## The flat-resonance assumption in the decay of an adsorbate vibration by charge oscillation

The Persson–Persson rate assumes that the density of states projected on the adsorbate orbital is constant near the Fermi level. This appendix replaces that assumption by a smooth energy dependence and evaluates the change for a model of H and D on W(100).

### Where the assumption enters

Energies are measured from the Fermi level, at which the chemical potential is held fixed. The electrons are independent, and an adsorbate orbital $a$ has energy $\varepsilon_a(Q)$, linear in the displacement $Q$ of a harmonic mode with mass $M$ and angular frequency $\Omega$. The orbital's coupling to the metal does not depend on $Q$. Write $w=\hbar\Omega$, $\varepsilon_a'=d\varepsilon_a/dQ$ and

$$g=\varepsilon_a'\sqrt{\frac{\hbar}{2M\Omega}},\qquad \rho_a(E)=\sum_k|\langle a|k\rangle|^2\,\delta(E-\varepsilon_k),$$

where $|k\rangle$ are the one-electron eigenstates of the coupled system at $Q=0$. All rates below are of second order in $g$.

The golden rule gives, per spin orbital, the rate of the transition $1\to0$, in which an electron is raised by $w$:

$$\Gamma_\downarrow=\frac{2\pi g^2}{\hbar}\int\rho_a(E)\,\rho_a(E+w)\,f(E)\,[1-f(E+w)]\,dE .$$

The reverse rate $\Gamma_\uparrow$ has the occupation factor $f(E+w)[1-f(E)]$. The mean quantum number obeys $d\langle v\rangle/dt=-(\Gamma_\downarrow-\Gamma_\uparrow)\langle v\rangle+\Gamma_\uparrow$. The products of occupations cancel in the difference, so the net decay rate is

$$\gamma=\frac{2\pi g^2}{\hbar}\int\rho_a(E)\,\rho_a(E+w)\,[f(E)-f(E+w)]\,dE .$$

The assumption enters here: both factors $\rho_a$ are replaced by $\rho_0=\rho_a(0)$ and taken out of the integral. The remaining integral equals $w$ at every temperature, and

$$\gamma_0=2\pi\Omega\,\delta n^2=\frac{\pi\hbar\,\rho_0^2\,\varepsilon_a'^2}{M},\qquad \delta n=\rho_0\,g .$$

The temperature independence and the $1/M$ law of $\gamma_0$ both follow from this replacement.

### The first correction

Let $\rho_a$ be smooth over the scales $w$ and $kT$. With $E=x-w/2$, the expansion to second order is

$$\rho_a(x-\tfrac w2)\,\rho_a(x+\tfrac w2)\simeq\rho_0^2+2\rho_0\rho_0'x+(\rho_0'^2+\rho_0\rho_0'')x^2+\frac{w^2}{4}(\rho_0\rho_0''-\rho_0'^2),$$

with derivatives taken at the Fermi level. The weight $f(x-w/2)-f(x+w/2)$ is even in $x$, so the linear term vanishes. Divided by its area $w$, the weight is the convolution of a box of width $w$ with $-f'$, and its variance is the sum of theirs:

$$\langle x^2\rangle=\frac{w^2}{12}+\frac{\pi^2(kT)^2}{3}.$$

Collecting terms gives

$$\frac{\gamma}{\gamma_0}\simeq1+w^2\left[\frac{\rho_0''}{3\rho_0}-\frac{\rho_0'^2}{6\rho_0^2}\right]+\frac{\pi^2(kT)^2}{3}\left[\frac{\rho_0''}{\rho_0}+\frac{\rho_0'^2}{\rho_0^2}\right].$$

For a Lorentzian resonance centred at $\varepsilon_a$ with half-width at half-maximum $\Delta$, $\rho_a(E)=(\Delta/\pi)/[(E-\varepsilon_a)^2+\Delta^2]$, this becomes

$$\frac{\gamma}{\gamma_0}\simeq1+\frac{2w^2}{3}\,\frac{2\varepsilon_a^2-\Delta^2}{(\varepsilon_a^2+\Delta^2)^2}+\frac{2\pi^2(kT)^2}{3}\,\frac{5\varepsilon_a^2-\Delta^2}{(\varepsilon_a^2+\Delta^2)^2}.$$

The term in $w^2$ changes sign at $|\varepsilon_a|=\Delta/\sqrt2$, the thermal term at $|\varepsilon_a|=\Delta/\sqrt5$. With $q=\varepsilon_a^2/\Delta^2$, the coefficient of $(w/\Delta)^2$ is

$$C(q)=\frac{2(2q-1)}{3(1+q)^2}=\frac29-\frac{2(q-2)^2}{9(1+q)^2}.$$

It lies between $-2/3$, at $q=0$, and $2/9$, at $q=2$.

### Size for H and D on W(100)

The model takes the assumed values $w_{\rm H}=$ 130 meV, $\varepsilon_a=$ 0.6 eV, $\Delta=$ 0.5 eV and $\varepsilon_a'=$ 1 eV/Å. The surface is rigid, so $M$ is the adsorbate mass, 1.008 amu for H and 2.014 amu for D. Both isotopes have the same force constant, hence $w_{\rm D}=w_{\rm H}\sqrt{M_{\rm H}/M_{\rm D}}$. The temperature is 300 K. Two spin orbitals contribute equally, so $\tau=1/(2\gamma)$ and $\tau_0=1/(2\gamma_0)$.

Both corrections are negative for a resonance centred at the Fermi level and become positive as it moves away, the thermal term first. The plot shows the terms in $w^2$ for H and D and their common thermal term against $\varepsilon_a$, with $\Delta=$ 0.5 eV, $w_{\rm H}=$ 130 meV and a temperature of 300 K held fixed. At the model value $\varepsilon_a=$ 0.6 eV all of them are positive, and the thermal term is the largest.

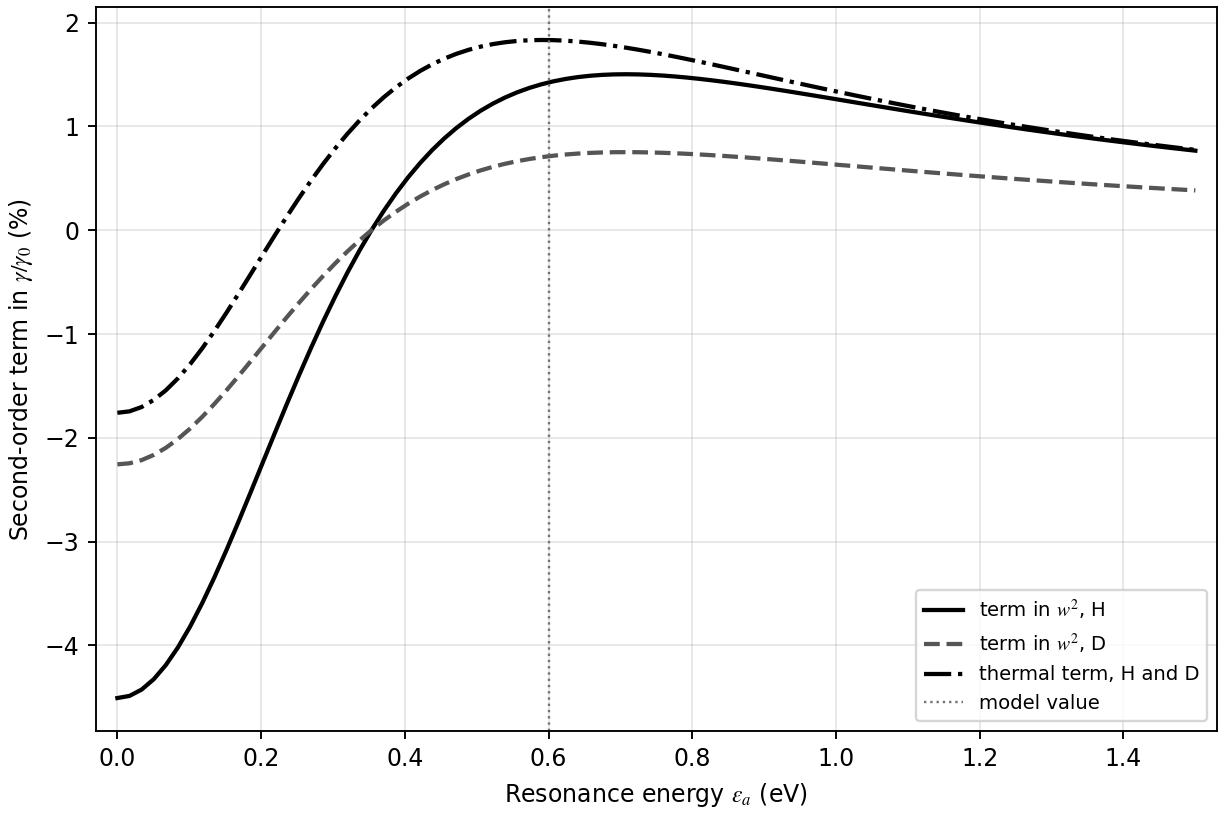

| Quantity | H | D |
|---|---|---|
| $w$ (meV) | 130 | 92.0 |
| $\tau_0$ (ps) | 0.371 | 0.741 |
| Term in $w^2$ (%) | 1.42 | 0.712 |
| Thermal term (%) | 1.83 | 1.83 |
| $\gamma/\gamma_0-1$, second order (%) | 3.25 | 2.54 |
| $\gamma/\gamma_0-1$, full integral (%) | 3.23 | 2.54 |
| $\tau$, full integral (ps) | 0.359 | 0.723 |

The thermal term is the same for both isotopes and cancels from their lifetime ratio at this order:

$$\frac{\tau_{\rm D}}{\tau_{\rm H}}\simeq\frac{M_{\rm D}}{M_{\rm H}}\left[1+\frac{C(q)}{\Delta^2}\,(w_{\rm H}^2-w_{\rm D}^2)\right].$$

The flat resonance gives a ratio of 1.998, the corrected formula 2.012 and the full integral 2.011. In this model, the energy dependence of the resonance therefore shortens the lifetime of H by 3.1% and that of D by 2.5%, and changes their ratio by 0.67%.